Creep of a Pb film fed from its free surface: inferring the boundary transport product

1. Model

System: a model Pb film on Si at 50 °C, T = 323.15 K. The film is a long strip, pulled along x by a steady force f per unit width.

Premises:
• Grain boundaries are flat, normal to x, and run through the full thickness h. Their spacing is d.
• The film–substrate interface carries no shear and lets no atoms through.
• The top surface is flat and stress-free. Atoms move along it without a drop in chemical potential.
• Atoms move along the boundaries, in a layer of width w with diffusivity D. The grains do not creep inside.
• Each boundary thickens at a rate g that is the same at every depth.
• Transport is steady, and the flux is linear in the gradient of chemical potential.

Conventions: z is depth, 0 at the free surface and h at the substrate. Tension is positive. σ(z) is the normal stress on a boundary, s its mean over depth. V is the atomic volume, k Boltzmann's constant. J counts atoms per area and time, positive towards the substrate.

Force balance: no shear acts on the interface, so each cross-section carries the same force. Hence

f = s h.

The load is steady, so the elastic strain is constant. The strain rate of the strip is then the creep rate r = g/d.

2. From stress to creep rate

An atom added to a boundary under tension lets the load do work Vσ. With μ₀ the potential at the stress-free flat surface,

μ(z) = μ₀ − Vσ(z).

The boundary holds 1/V atoms per volume, and their mobility is D/(kT) by the Einstein relation. So

J = −[D/(V kT)] dμ/dz = (D/kT) dσ/dz.

Tension that grows with depth draws atoms inwards.

Per unit length of boundary the current is I = wJ. A slice dz takes up g dz/V atoms per time:

dI/dz = −g/V.

The sealed interface requires I(h) = 0. Integration gives

I(z) = g(h − z)/V.

Insert I = (wD/kT) dσ/dz:

dσ/dz = kT g(h − z)/(wDV).

At the surface μ = μ₀, hence σ(0) = 0. A second integration gives

σ(z) = [kT g/(wDV)] (hz − z²/2).

Average over depth, with ∫₀ʰ(hz − z²/2)dz = h³/3:

s = kT g h²/(3wDV).

Solve for g and divide by d:

r = 3wDV s/(kT d h²).

With s = f/h this becomes

r = 3wDV f/(kT d h³).

The stress profile follows by eliminating g:

σ(z) = s [3z/h − 3z²/(2h²)].

It rises from 0 at the surface to three halves of s at the substrate.

Energy check. The load does work at the rate fg per boundary and unit width. Diffusion dissipates

∫₀ʰ I (−dμ/dz) dz = ∫₀ʰ V I (dσ/dz) dz = kT g² h³/(3wDV).

Equating this to fg = s h g returns the same s, and so the same numerical factor.

3. Data

The following readings are made for this exercise and rounded as data are. Two strips have the same boundary spacing d = 1 µm. Their thicknesses are h₁ = 400 nm and h₂ = 600 nm. Each strip is read at three loads. The gauge reports

y = r + b + noise,

where b is a constant drift of the gauge, not known beforehand.

Reading 1: h₁, f = 1.6 N/m, y = 1.33 × 10⁻⁶ s⁻¹
Reading 2: h₁, f = 3.2 N/m, y = 2.44 × 10⁻⁶ s⁻¹
Reading 3: h₁, f = 4.8 N/m, y = 3.65 × 10⁻⁶ s⁻¹
Reading 4: h₂, f = 3.6 N/m, y = 9.00 × 10⁻⁷ s⁻¹
Reading 5: h₂, f = 7.2 N/m, y = 1.72 × 10⁻⁶ s⁻¹
Reading 6: h₂, f = 10.8 N/m, y = 2.49 × 10⁻⁶ s⁻¹

Noise: independent from reading to reading, mean zero, standard error u = 3 × 10⁻⁸ s⁻¹, rounding included.

Scale errors shared by all readings, as relative standard errors: 5 % in d, 2 % in h, 1 % in f. The thermometer has a standard error of 1 K. These errors are independent of one another and of the noise.

The atomic volume is an assumed parameter of the model, V = 0.03 nm³.

Wanted: the transport product P = wD, the drift b, and their errors.

4. What the data can fix

The rate law contains w and D through their product alone. Doubling w and halving D leaves each reading unchanged. The readings therefore fix P, not w and D separately.

Collect the known factors in

x = [3/(kT)] V f/(d h³).

Then y = P x + b + noise: a straight line with slope P and intercept b. x has the unit m⁻³, P the unit m³/s.

5. First test: the power of the thickness

Before the fit, let the data choose the power. Write r = K f/hⁿ with K and n unknown. The slope of y against f on one strip is K/hⁿ, and b drops out of it.

The three loads on each strip are equally spaced. The middle reading then has zero weight in the least-squares slope, which is

m = (y_high − y_low)/(f_high − f_low).

The ratio of the two slopes gives

n = ln(m₁/m₂)/ln(h₂/h₁).

Error: each difference of readings has standard error √2 u. To first order δn = (δm₁/m₁ − δm₂/m₂)/ln(h₂/h₁), so

u_n = √2 u √[1/(y₃ − y₁)² + 1/(y₆ − y₄)²]/ln(h₂/h₁).

Result: n = 2.93 ± 0.08.

The exponent of the model, r ∝ f/h³, lies within one standard error. A rate set by the mean stress alone, r ∝ s = f/h, would give n = 1. That lies more than twenty standard errors away.

A shared scale error in h cancels in h₂/h₁. One in f cancels in m₁/m₂. Neither shifts n.

Readings 2 and 6 test the same point without a logarithm. Their loads differ, but f/h³ is equal, so the model predicts equal rates. The readings differ by 5 × 10⁻⁸ s⁻¹, less than twice the standard error √2 u of a difference.

6. Fit

Let x̄ and ȳ be the means over the six readings, and S = Σ(xᵢ − x̄)². Minimise Σ(yᵢ − Pxᵢ − b)².

Derivative with respect to b: b = ȳ − P x̄.
Derivative with respect to P, with this b inserted: P = Σ(xᵢ − x̄)yᵢ/S.

Numbers:
x̄ = 8.41 × 10¹⁷ m⁻³
P = 2.31 × 10⁻²⁴ m³/s
b = 1.43 × 10⁻⁷ s⁻¹

Fit check. Define χ² = Σ(yᵢ − Pxᵢ − b)²/u². Two parameters are taken from six readings, which leaves four degrees of freedom. For Gaussian noise χ² then has mean 4 and standard deviation √8. The data give χ² = 3.2, within one standard deviation of the mean.

7. How the noise carries through

Write P = Σcᵢyᵢ with cᵢ = (xᵢ − x̄)/S. These weights obey

Σcᵢ = 0, Σcᵢxᵢ = 1, Σcᵢ² = 1/S.

The first removes the drift from P. The second returns the true slope when the noise is zero. The third gives the variance, since the noise is independent:

u_P = u/√S.

The mean ȳ has variance u²/6. Its covariance with P is u²Σcᵢ/6 = 0. So b = ȳ − P x̄ has

u_b = u √(1/6 + x̄²/S),
cov(P, b) = −u² x̄/S.

The covariance is negative because x̄ > 0: a steeper line through the same centre meets the axis lower.

Numbers:
u_P = 3.2 × 10⁻²⁶ m³/s, which is 1.4 % of P
u_b = 2.9 × 10⁻⁸ s⁻¹

The drift differs from zero by more than four standard errors.

Dropping b from the model would bias P. A line through the origin has slope P₀ = Σxᵢyᵢ/Σxᵢ². Insert yᵢ = Pxᵢ + b + residual. The residuals of the full fit obey Σxᵢ·residualᵢ = 0, so

P₀ − P = b Σxᵢ/Σxᵢ².

Here the bias is 6.1 % of P, larger than the error from noise.

The line through the origin is steeper than the full fit. Both are drawn against x with the six readings, for h₁ = 400 nm and h₂ = 600 nm, at fixed d = 1 µm, T = 323.15 K and V = 0.03 nm³. The readings of both strips lie close to the full fit, which meets the vertical axis at the drift b.

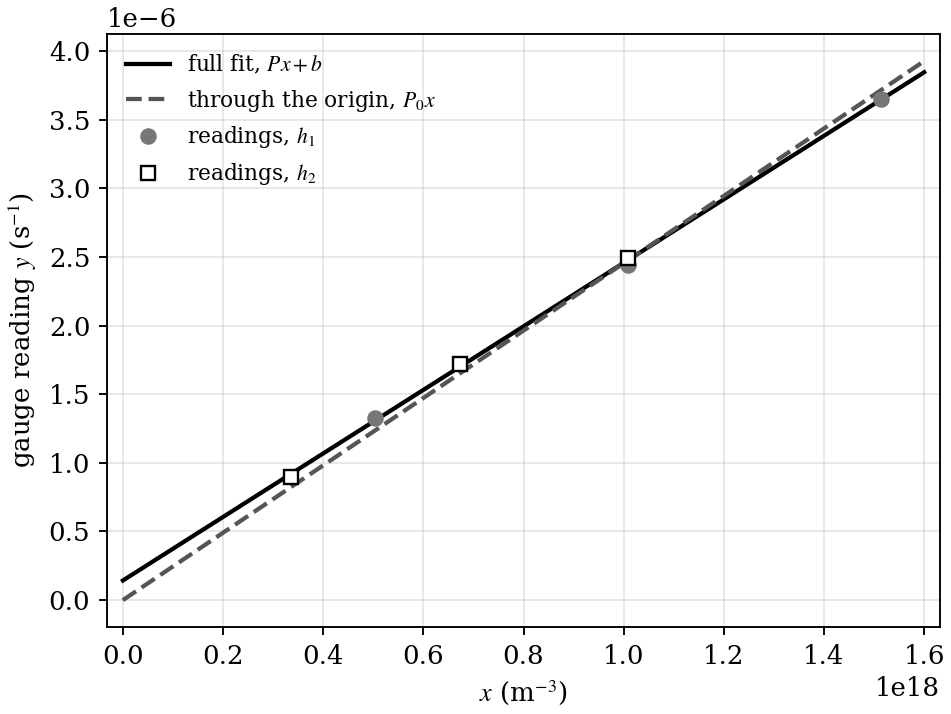

8. How the scale errors carry through

A shared scale error multiplies all xᵢ by one factor λ. In the fit formula P becomes P/λ. The product P x̄ is unchanged, so b is unchanged.

Since x ∝ f/(T d h³), to first order

δP/P = δd/d + 3 δh/h + δT/T − δf/f.

The thickness enters three times: twice through the diffusion law at given s, once more through s = f/h. Using the factor 2 would hold if s itself were measured independently of h.

Contributions to the relative standard error of P:
noise: 1.4 %
thickness: 6.0 %
boundary spacing: 5.0 %
force: 1.0 %
temperature: 0.31 %

The errors are independent, so their squares add:

u_rel = 8.0 %.

The thickness gives the largest term. Repeating the readings lowers the noise term and leaves the other four as they are.

The temperature term concerns the factor 1/T in the rate law. The inferred P belongs to the actual temperature of the strip during the readings.

9. Does the strip change while it is read?

Each boundary takes up a volume gh per unit width and time. The surface over one spacing d supplies it and sinks at the rate gh/d = r h. In a time dt, therefore, h falls by the fraction r dt, while d grows by the fraction r dt. With f held,

dx/x = −3 dh/h − dd/d = 3r dt − r dt = 2r dt.

Each reading lasts 100 s, and each strip is read three times. For the thin strip the accumulated change in x is 0.14 % to first order. The thick strip changes less, since the sum of its x values is smaller. Both changes are below the relative error of P from noise, so h and d may be held at their starting values at this level of error.

10. Inferred parameters

Transport product: wD = (2.31 × 10⁻²⁴ ± 1.9 × 10⁻²⁵) m³/s
Gauge drift: b = (1.43 × 10⁻⁷ ± 2.9 × 10⁻⁸) s⁻¹

The value of wD rests on the assumed V and belongs to the model. Since x ∝ V, the fit gives P ∝ 1/V. The product PV = wDV does not depend on the assumption.

To quote a diffusivity, a width must be supplied. For an assumed w = 0.5 nm,

D = P/w = 4.63 × 10⁻¹⁵ m²/s.

Its relative error at fixed V and w is u_rel.

11. Prediction for a third strip

Take h = 500 nm and f = 5 N/m, with the same d and T, measured with the same instruments. Its mean stress is 10 MPa, and the stress at the substrate is 15 MPa.

With x* computed from these values, the creep rate is

r* = P x* = 1.87 × 10⁻⁶ s⁻¹.

A shared scale factor λ turns P into P/λ and x* into λx*. It cancels in r*, and so does the assumed V. The noise remains:

u_r = x* u_P = 2.5 × 10⁻⁸ s⁻¹.

The noise-free gauge reading y* = P x* + b also carries the error of b, which is correlated with that of P:

u_y² = x*² u_P² + u_b² + 2x* cov(P, b) = u² [1/6 + (x* − x̄)²/S].

This gives u_y = 1.2 × 10⁻⁸ s⁻¹, smaller than u_r. Near x̄ the data fix the sum of creep and drift more closely than the creep alone.